# Channel count and conductance steps of a (9,0) carbon nanotube: solution key

## Question

A (9,0) zigzag nanotube is modelled with one orbital per atom at energy zero, orthogonal orbitals, and one hopping energy of magnitude $t$ between nearest neighbours. The assumed parameters are $t=$ 3 eV and a lattice constant $a=$ 0.25 nm of the honeycomb sheet. The tube continues unchanged on both sides into reservoirs. Temperature is zero, the bias is small, spin is degenerate and electrons do not interact.

(a) Reduce the tube to independent chains.
(b) Find the transmission of one chain in closed form.
(c) Give the conductance steps.
(d) Derive the general rule for an $(n,m)$ tube from the linear cone, and compare.
(e) State what happens if the tilted and the axial bonds differ.

Conventions: $N(E)$ counts right-moving modes per spin, $G=(2e^2/h)N(E)$, and $e>0$. The circumference vector is $\mathbf C=n\mathbf a_1+m\mathbf a_2$ with $|\mathbf a_1|=|\mathbf a_2|=a$ at an angle of 60°, and the diameter is $d=|\mathbf C|/\pi$.

## (a) Nine chains (4 marks)

The atoms of an $(n,0)$ tube lie on rings of $n$ atoms. Along the axis, rings are joined alternately by tilted bonds and by axial bonds. An atom has two tilted bonds to the ring on one side and one axial bond to the ring on the other side.

Take ring amplitudes proportional to $e^{2\pi i q l/n}$, where $l$ numbers the atoms of a ring and $q=0,1,\dots,n-1$. The two tilted bonds add up to

$$t\left(1+e^{-2\pi i q/n}\right)=2t\cos\!\left(\frac{\pi q}{n}\right)e^{-i\pi q/n}.$$

The axial bond gives $t$. Different $q$ do not mix. Each $q$ is an open chain without closed loops, so phases and signs of the hoppings can be absorbed ring by ring into the amplitudes. What remains is a chain with alternating hoppings

$$u_q=2t\left|\cos\frac{\pi q}{n}\right| ,\qquad t .$$

For $n=9$ there are nine such chains. Each has two sites per cell and, with energies in units of $t$, one parameter $u_q/t$.

## (b) Transmission of one chain (6 marks)

Treat a single site as the device. It has a $t$ bond on its left and a $u$ bond on its right (index $q$ dropped, $u>0$). Let $\Sigma_t$ and $\Sigma_u$ be the self-energies of the half-chains attached through these bonds. Behind a $t$ bond the next bond is a $u$ bond, and the reverse, so

$$\Sigma_t=\frac{t^2}{E-\Sigma_u},\qquad \Sigma_u=\frac{u^2}{E-\Sigma_t}.$$

Multiplying out and subtracting gives, for $E\neq0$,

$$\Sigma_t-\Sigma_u=\delta,\qquad \delta=\frac{t^2-u^2}{E}.$$

Insertion into the first equation leaves $\Sigma_t^2-(E+\delta)\Sigma_t+t^2=0$. If $(E+\delta)^2<4t^2$, the retarded solution is

$$\Sigma_t=\frac{E+\delta-i\Gamma}{2},\qquad \Sigma_u=\frac{E-\delta-i\Gamma}{2},\qquad \Gamma=\sqrt{4t^2-(E+\delta)^2}.$$

Both broadenings, $-2\,\mathrm{Im}\,\Sigma$, equal $\Gamma$. The Green function of the site is $1/(E-\Sigma_t-\Sigma_u)=1/(i\Gamma)$, and the transmission is

$$\mathcal T=\Gamma\cdot\Gamma\cdot\left|\frac{1}{i\Gamma}\right|^2=1 .$$

If $(E+\delta)^2>4t^2$, the self-energies are real, the broadenings vanish, the Green function stays finite, and $\mathcal T=0$. The two cases are separated with the factorisation

$$E^2\Gamma^2=\left[E^2-(u-t)^2\right]\left[(u+t)^2-E^2\right].$$

Hence

$$\boxed{\;\mathcal T_q(E)=1\ \text{ for }\ |u_q-t|<|E|<u_q+t,\quad \mathcal T_q(E)=0\ \text{ outside.}\;}$$

For $u=t$ the chain is uniform, $\delta=0$, and the solution extends to $E=0$ with $\Gamma=2t$ and $\mathcal T=1$.

## (c) Steps of the (9,0) tube (4 marks)

| $q$ | $u_q/t$ | opens at $\lvert E\rvert/t$ | opens at $\lvert E\rvert$ (eV) | closes at $\lvert E\rvert$ (eV) |
|---|---|---|---|---|
| 3, 6 | 1 | 0 | 0 | 6.00 |
| 2, 7 | 1.53 | 0.532 | 1.60 | 7.60 |
| 4, 5 | 0.347 | 0.653 | 1.96 | 4.04 |
| 1, 8 | 1.88 | 0.879 | 2.64 | 8.64 |
| 0 | 2 | 1 | 3 | 9.00 |

The chains $q=3$ and $q=6$ have $2\cos(\pi/3)=1$ and $2|\cos(2\pi/3)|=1$. They conduct at $E=0$, where the other seven are closed. With two spins,

$$G(0)=\frac{2e^2}{h}\cdot 2=\frac{4e^2}{h},$$

which is a resistance of 6.45 kΩ. As $|E|$ rises, $N$ runs through 2, 4, 6, 8, 9. The first closing, that of $q=4,5$, comes after all nine chains have opened.

## (d) General rule and comparison (8 marks)

**Cone.** The sheet has $E=\pm t|f|$ with $f=1+e^{i\mathbf k\cdot\mathbf a_1}+e^{i\mathbf k\cdot\mathbf a_2}$. It vanishes at $\mathbf K$ with $\mathbf K\cdot\mathbf a_1=2\pi/3$ and $\mathbf K\cdot\mathbf a_2=-2\pi/3$, and at $-\mathbf K$. To lowest order in the distance $\boldsymbol\kappa$ from either point,

$$|E|=\hbar v|\boldsymbol\kappa|,\qquad \hbar v=\frac{\sqrt3}{2}\,a t .$$

The assumed parameters give $\hbar v=$ 0.650 eV nm, or $v=$ 9.87 × 10⁵ m/s.

**Quantisation.** A wave must return to itself around the tube: $(\mathbf K+\boldsymbol\kappa)\cdot\mathbf C=2\pi j$ with integer $j$. Since $\mathbf K\cdot\mathbf C=2\pi(n-m)/3$ and $|\mathbf C|=\pi d$,

$$\kappa_\perp=\frac{2}{d}\left(j-\frac{n-m}{3}\right).$$

The point $-\mathbf K$ gives the same set of $|\kappa_\perp|$. A mode opens at $|E|=\hbar v|\kappa_\perp|$.

* **$n-m$ a multiple of 3.** After relabelling $j$, the thresholds are $|E|=2|j|\hbar v/d$. Each of the two cones supplies one mode with $j=0$ and two for every $|j|\ge1$, so $N=2,6,10,\dots$ and $G=4e^2/h$ at $E=0$.
* **$n-m$ not a multiple of 3.** The numbers $|j-(n-m)/3|$ are $1/3,2/3,4/3,5/3,\dots$, each once per cone. The gap is $E_g=4\hbar v/(3d)$, and pairs of modes open at 1, 2, 4, 5, … times $E_g/2$.

**Comparison for (9,0).** Here $n-m=9$ and $d=9a/\pi=$ 0.716 nm. The cone puts the first step, with four modes at once, at

$$\frac{2\hbar v}{d}=\frac{\sqrt3\,\pi}{9}\,t ,$$

that is, at 1.81 eV. In the chain model the same four modes are the neighbours of $q=3$ and $q=6$. Their thresholds are

$$|E|=t\left[\sqrt3\,\sin\frac{\pi}{9}\mp\left(1-\cos\frac{\pi}{9}\right)\right],$$

with the upper sign for $q=2,7$ and the lower sign for $q=4,5$. The single step splits into two steps of two modes each, at 1.60 eV and 1.96 eV, one below and one above the cone value. The splitting is $2t(1-\cos(\pi/9))$, which is 0.362 eV.

| $\lvert E\rvert$ (eV) | $N$, chain model | $N$, cone | $h/(2e^2N)$, chain model (kΩ) |
|---|---|---|---|
| 0.5 | 2 | 2 | 6.45 |
| 1.7 | 4 | 2 | 3.23 |
| 2.2 | 6 | 6 | 2.15 |
| 2.8 | 8 | 6 | 1.61 |
| 3.8 | 9 | 10 | 1.43 |

The plateaus with 2 and 6 modes appear in both counts. A plateau with 10 modes cannot occur in the (9,0) model, because there are nine chains and each carries at most one right-moving mode per spin.

The plot below shows both mode counts of the (9,0) tube against $|E|$ for $t=$ 3 eV. The chain model reaches 6 modes in two steps, one on each side of the single cone step at 1.81 eV. It then levels off at 9, while the cone count jumps from 6 to 10.

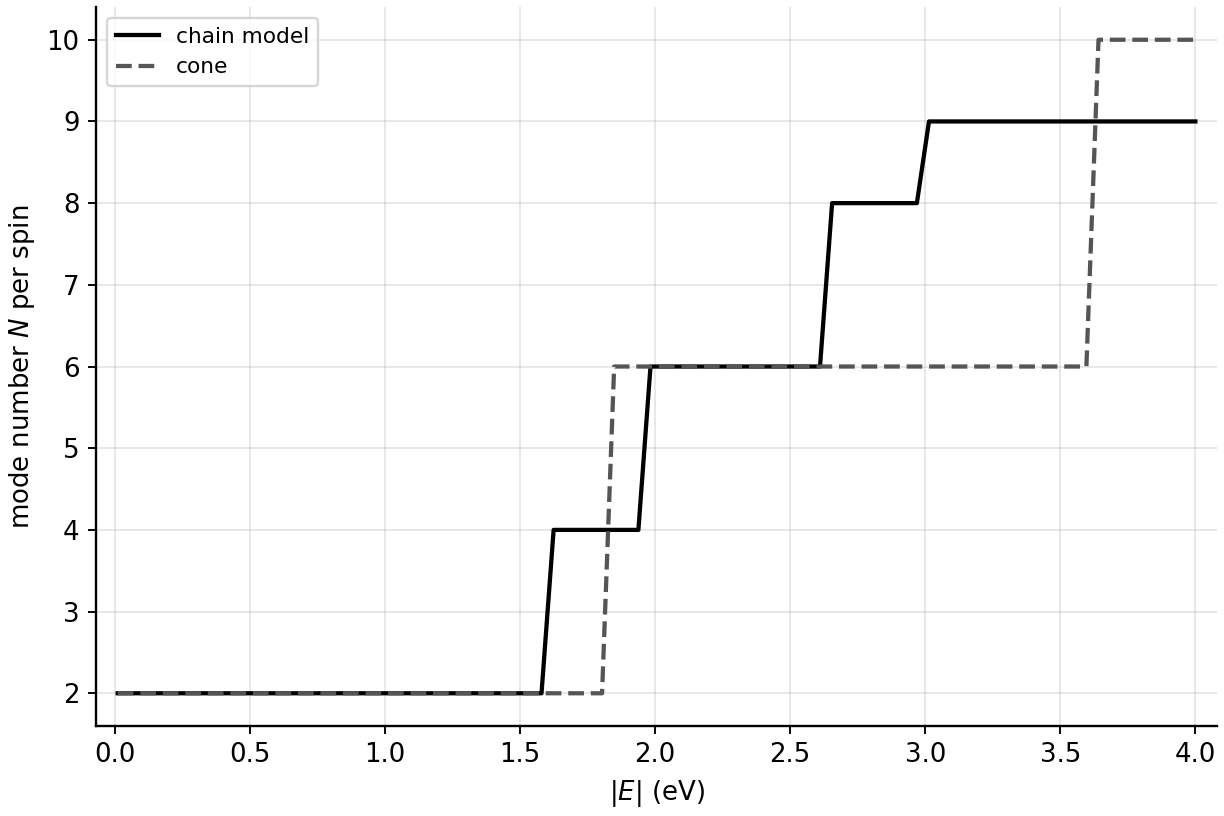

**Approach to the rule.** For an $(n,0)$ tube with $n$ a multiple of 3, replace $\pi/9$ by $\pi/n$ in the two thresholds. As $n\to\infty$, the sine term tends to $\sqrt3\,\pi/n$, while $1-\cos(\pi/n)$ falls as $1/n^2$. The ratio of each threshold to $2\hbar v/d$ therefore tends to 1, and the two steps merge into the step from 2 to 6.

**Cross-check on a gapped tube.** In a (10,0) tube no integer $q$ satisfies $2|\cos(\pi q/10)|=1$, so every chain is closed at small $|E|$. The lowest pair, $q=3,7$, gives a gap of 1.05 eV, against $4\hbar v/(3d)=$ 1.09 eV from the cone. The next pair, $q=4,6$, opens at 2.18 times half the chain-model gap, where the cone gives 2.

## (e) Unequal bonds (3 marks)

Let the tilted bonds have hopping $t'$ and the axial bonds $t$. Part (b) applies with $u_q=2t'|\cos(\pi q/9)|$. For $q=3$ and $q=6$ this is $u_q=t'$, so these chains acquire the gap

$$E_{g}'=2|t'-t| .$$

For an assumed $t'=$ 2.97 eV the gap is 60.0 meV. The other seven chains open at higher energies, so $G=0$ for $0<|E|<|t'-t|$. The value $4e^2/h$ at $E\to0$ thus rests on the premise $t'=t$.

## Final answer

With equal bonds, the (9,0) tube has $G=4e^2/h$ at $E=0$. Its mode number rises as 2, 4, 6, 8, 9, with thresholds $|2|\cos(\pi q/9)|-1|\,t$. The cone rule 2, 6, 10 with thresholds $2|j|\hbar v/d$ is the limit of large $n$ at fixed $j$ for $(n,0)$ tubes with $n$ a multiple of 3.